# Driven escape near static pull-in: comments in the margin

A rigid plate of mass $m$ hangs on a linear spring $k$ over a fixed electrode of area $A$, at rest gap $g$. Its displacement $x$ counts positive towards the electrode. The voltage is $V(t)=V_0+v\cos\Omega t$, the damping force is $-b\dot x$ with constant $b$, and fringe fields are left out:

$$m\ddot x+b\dot x+kx=\frac{\varepsilon_0AV(t)^2}{2(g-x)^2}.$$

All amplitudes are peak values and all frequencies are angular.

## Comment 1: where the cubic potential comes from

**Problem.** Set $v=0$ and $V_0^2=V_{PI}^2(1-\delta)$ with $0<\delta\ll1$, where $V_{PI}$ is the static pull-in voltage. Find the well-to-saddle distance $d$ and the biased resonance frequency $\omega_b$ to leading order in $\delta$.

**Solution.** Equilibrium requires $V_0^2=2kx(g-x)^2/(\varepsilon_0A)$. For $0<x<g$ the right side peaks at $x=g/3$, so

$$V_{PI}^2=\frac{8kg^3}{27\varepsilon_0A}.$$

Put $x=g/3+\xi$. At $V_{PI}$ the net static force and its slope both vanish at $\xi=0$, and half its second derivative is $9k/(4g)$. Lowering $V_0^2$ by the fraction $\delta$ removes the force $\delta kg/3$. Hence

$$f(\xi)=-\frac{\delta kg}{3}+\frac{9k}{4g}\xi^2 .$$

The zeros are $\xi_\pm=\pm 2g\sqrt\delta/(3\sqrt3)$. The slope of $f$ is negative at $\xi_-$, the well, and positive at $\xi_+$, the saddle. With $y=\xi-\xi_-$,

$$f=-m\omega_b^2\,y\left(1-\frac yd\right),\qquad d=\frac{4g\sqrt\delta}{3\sqrt3},\qquad m\omega_b^2=\frac{9kd}{4g}=k\sqrt{3\delta}.$$

The potential is $U(y)=m\omega_b^2\left(\dfrac{y^2}{2}-\dfrac{y^3}{3d}\right)$. Since $\xi$ is of order $g\sqrt\delta$, the next term of the force, of order $k\xi^3/g^2$, is smaller than the terms kept by a factor of order $\sqrt\delta$.

## Comment 2: the loop through the saddle

**Problem.** Without damping and modulation, find the motion that leaves the saddle $y=d$, turns round beyond the well and returns to the saddle.

**Solution.** Its energy is $U(d)=m\omega_b^2d^2/6$. Energy conservation gives

$$\dot y^2=\omega_b^2\left(\frac{d^2}{3}-y^2+\frac{2y^3}{3d}\right)=\frac{2\omega_b^2}{3d}(y-d)^2\left(y+\frac d2\right).$$

The turning point is therefore $y=-d/2$. Let the plate be there at $s=0$. Separation of variables yields

$$y_h(s)=d-\frac{3d}{2}\,\mathrm{sech}^2\frac{\omega_bs}{2},\qquad \dot y_h(s)=\frac{3d\,\omega_b}{2}\,\mathrm{sech}^2\frac{\omega_bs}{2}\tanh\frac{\omega_bs}{2}.$$

The velocity is odd in $s$. A constant force thus does no net work on the loop.

## Comment 3: why an energy balance decides the crossing

**Problem.** Add the forces $-b\dot y$ and $F\cos\Omega t$. Let $Q_b=m\omega_b/b$ and $r=\Omega/\omega_b$. Take $1/Q_b$ and $F/(m\omega_b^2d)$ both of order $\epsilon\ll1$, at fixed $r>0$. Show that the separation of the saddle's unstable and stable manifolds is set by

$$M(t_0)=\int_{-\infty}^{\infty}\dot y_h(s)\left[F\cos\Omega(s+t_0)-b\,\dot y_h(s)\right]ds .$$

**Solution.** The saddle is hyperbolic. For small $\epsilon$ it persists as a periodic orbit within order $\epsilon$ of $y=d$, and its local manifolds persist with it. Follow one motion on each manifold, both at $\dot y=0$ near $y=-d/2$ at time $t_0$. The unstable one stays within order $\epsilon$ of the loop for all earlier times, the stable one for all later times.

The energy $E=m\dot y^2/2+U$ obeys

$$\dot E=\dot y\,(F\cos\Omega t-b\dot y).$$

Integrate over a time $T=(2/\omega_b)\ln(1/\epsilon)$ on either side of $t_0$. At the far ends both motions lie within order $\epsilon$ of the saddle point. Since $E$ is stationary there, their energies differ from $U(d)$ by order $\epsilon^2$. Replacing $\dot y$ by $\dot y_h$ costs order $\epsilon^2\ln(1/\epsilon)$, and the omitted tails are smaller still. So

$$E_u-E_s=M(t_0)+O\!\left(\epsilon^2\ln\frac1\epsilon\right),$$

in units of $m\omega_b^2d^2$ for the error.

At $y=-d/2$ the slope $U'=-\tfrac34m\omega_b^2d$ is not zero, so an energy difference is a difference in position. A simple zero of $M$ gives a transverse crossing. If $M<0$ for all $t_0$, the unstable manifold passes on the well side of the stable one. Where $M>0$, it passes outside, and those motions go over the saddle towards the electrode.

## Comment 4: the two integrals

**Problem.** Evaluate $M(t_0)$ and find the force amplitude $F_c$ above which the manifolds cross.

**Solution.** For the damping term put $\tau=\tanh(\omega_bs/2)$:

$$\int_{-\infty}^{\infty}\dot y_h^2\,ds=\frac{9d^2\omega_b}{2}\int_{-1}^{1}\tau^2(1-\tau^2)\,d\tau=\frac65\,\omega_bd^2 .$$

For the drive, $\cos\Omega(s+t_0)$ contributes through its odd part, $-\sin\Omega t_0\,\sin\Omega s$. Integration by parts with $y_h-d$, which vanishes at both ends, gives

$$\int_{-\infty}^{\infty}\dot y_h\sin\Omega s\,ds=\frac{3d\,\Omega}{\omega_b}\,I(2r),\qquad I(q)=\int_{-\infty}^{\infty}\frac{e^{iqu}}{\cosh^2u}\,du .$$

Shifting the path by $i\pi$ leaves $\cosh^2u$ unchanged and multiplies the integrand by $e^{-\pi q}$. Between the two paths lies one double pole, $u=i\pi/2$, with residue $-iq\,e^{-\pi q/2}$. Therefore

$$(1-e^{-\pi q})\,I(q)=2\pi q\,e^{-\pi q/2},\qquad I(q)=\frac{\pi q}{\sinh(\pi q/2)} .$$

With $q=2r$,

$$M(t_0)=-\frac{6\pi r^2d}{\sinh\pi r}\,F\sin\Omega t_0-\frac65\,b\,\omega_bd^2 .$$

Simple zeros exist when the first amplitude exceeds the second term. Inserting $b=m\omega_b/Q_b$ gives

$$\boxed{F_c=\frac{m\omega_b^2d}{5\pi Q_b}\,\frac{\sinh\pi r}{r^2}}$$

to leading order in $\epsilon$ and $\sqrt\delta$. This is the threshold for crossing manifolds; it does not state that a plate starting at rest in the well pulls in.

## Comment 5: the lowest threshold is not at resonance

**Problem.** At fixed $Q_b$, which $r$ minimises $F_c$?

**Solution.** With $z=\pi r$, the derivative of $\ln(\sinh z/z^2)$ vanishes when $z\coth z=2$. The function $z\coth z$ rises from 1 without bound, because its derivative $(\sinh z\cosh z-z)/\sinh^2z$ is positive. There is thus one minimum, at $z=$ 1.915, or $r_*=$ 0.6096. It lies below the biased resonance: the loop is not a small oscillation about the well, and its velocity spectrum, proportional to $r^2/\sinh\pi r$, peaks at $r_*$.

## Comment 6: a polysilicon plate in vacuum

**Problem.** A model polysilicon plate has area 10000 µm² and gap 2 µm. Assumed are a stiffness of 5 N/m, a mass of 5 × 10⁻¹¹ kg and, for the vacuum, an unbiased quality factor $Q_0=\sqrt{km}/b$ of 2000. The bias is set to $\delta=$ 0.001. Find the modulation amplitude $v_c$ at which the manifolds cross. Does 0.05 mV suffice at $r=1$, and at $r=2$?

**Solution.** Expanding $V^2$ gives the alternating term $2V_0v\cos\Omega t$. At $V_{PI}$ and $x=g/3$ the electrostatic force is $kg/3$, so to leading order in $\sqrt\delta$

$$F=\frac{2kg}{3}\frac{v}{V_{PI}} .$$

The variation of this force across the loop is of relative order $d/g$, hence of order $\sqrt\delta$. From Comment 1, $m\omega_b^2d=4kg\delta/3$. Setting $F=F_c$ yields

$$\frac{v_c}{V_{PI}}=\frac{2\delta}{5\pi Q_b}\,\frac{\sinh\pi r}{r^2},\qquad Q_b=Q_0(3\delta)^{1/4}.$$

The term in $v^2$ is smaller than the one kept by a factor of order $v_c/V_{PI}$, that is, of order $\delta/Q_b$ at fixed $r$.

The model's values are:

- pull-in voltage $V_{PI}$: 11.6 V
- well-to-saddle distance $d$: 48.7 nm
- biased resonance $\omega_b$: 7.40 × 10⁴ rad/s
- biased quality factor $Q_b$: 468

The full static equation tests the expansion. It gives a distance of 48.7 nm and a stiffness ratio $m\omega_b^2/k$ of 0.0535, against 0.0548 from the leading order.

| $r$ | $F_c$ (N) | $v_c$ (mV) |
|---|---|---|
| 1/2 | 1.67 × 10⁻¹¹ | 0.0290 |
| $r_*$ | 1.62 × 10⁻¹¹ | 0.0281 |
| 1 | 2.09 × 10⁻¹¹ | 0.0363 |
| 2 | 1.21 × 10⁻¹⁰ | 0.211 |

An amplitude of 0.05 mV exceeds the threshold at $r=1$, so the manifolds cross and some motions that start near the saddle on the well side go over it to the electrode. At $r=2$ the same amplitude lies below the threshold, and the manifolds stay apart. At fixed $r$ and $Q_0$ the threshold scales as $v_c\propto\delta^{3/4}$: moving the bias closer to pull-in lowers it, as long as $Q_0(3\delta)^{1/4}\gg1$.

The frequency ratio $r$ is varied here, and the threshold $v_c$ is plotted for the model plate at fixed $\delta=$ 0.001 and $Q_0=$ 2000. The curve has its minimum at $r_*$ and rises steeply above resonance. The manifolds cross where it runs below the horizontal line, which marks the amplitude of 0.05 mV.

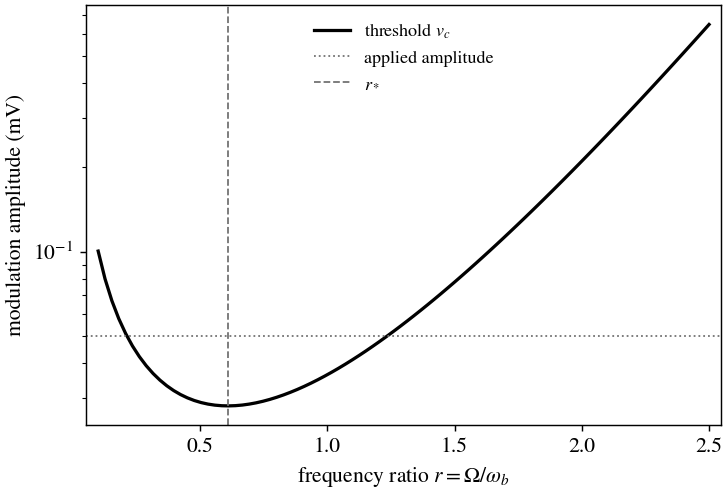

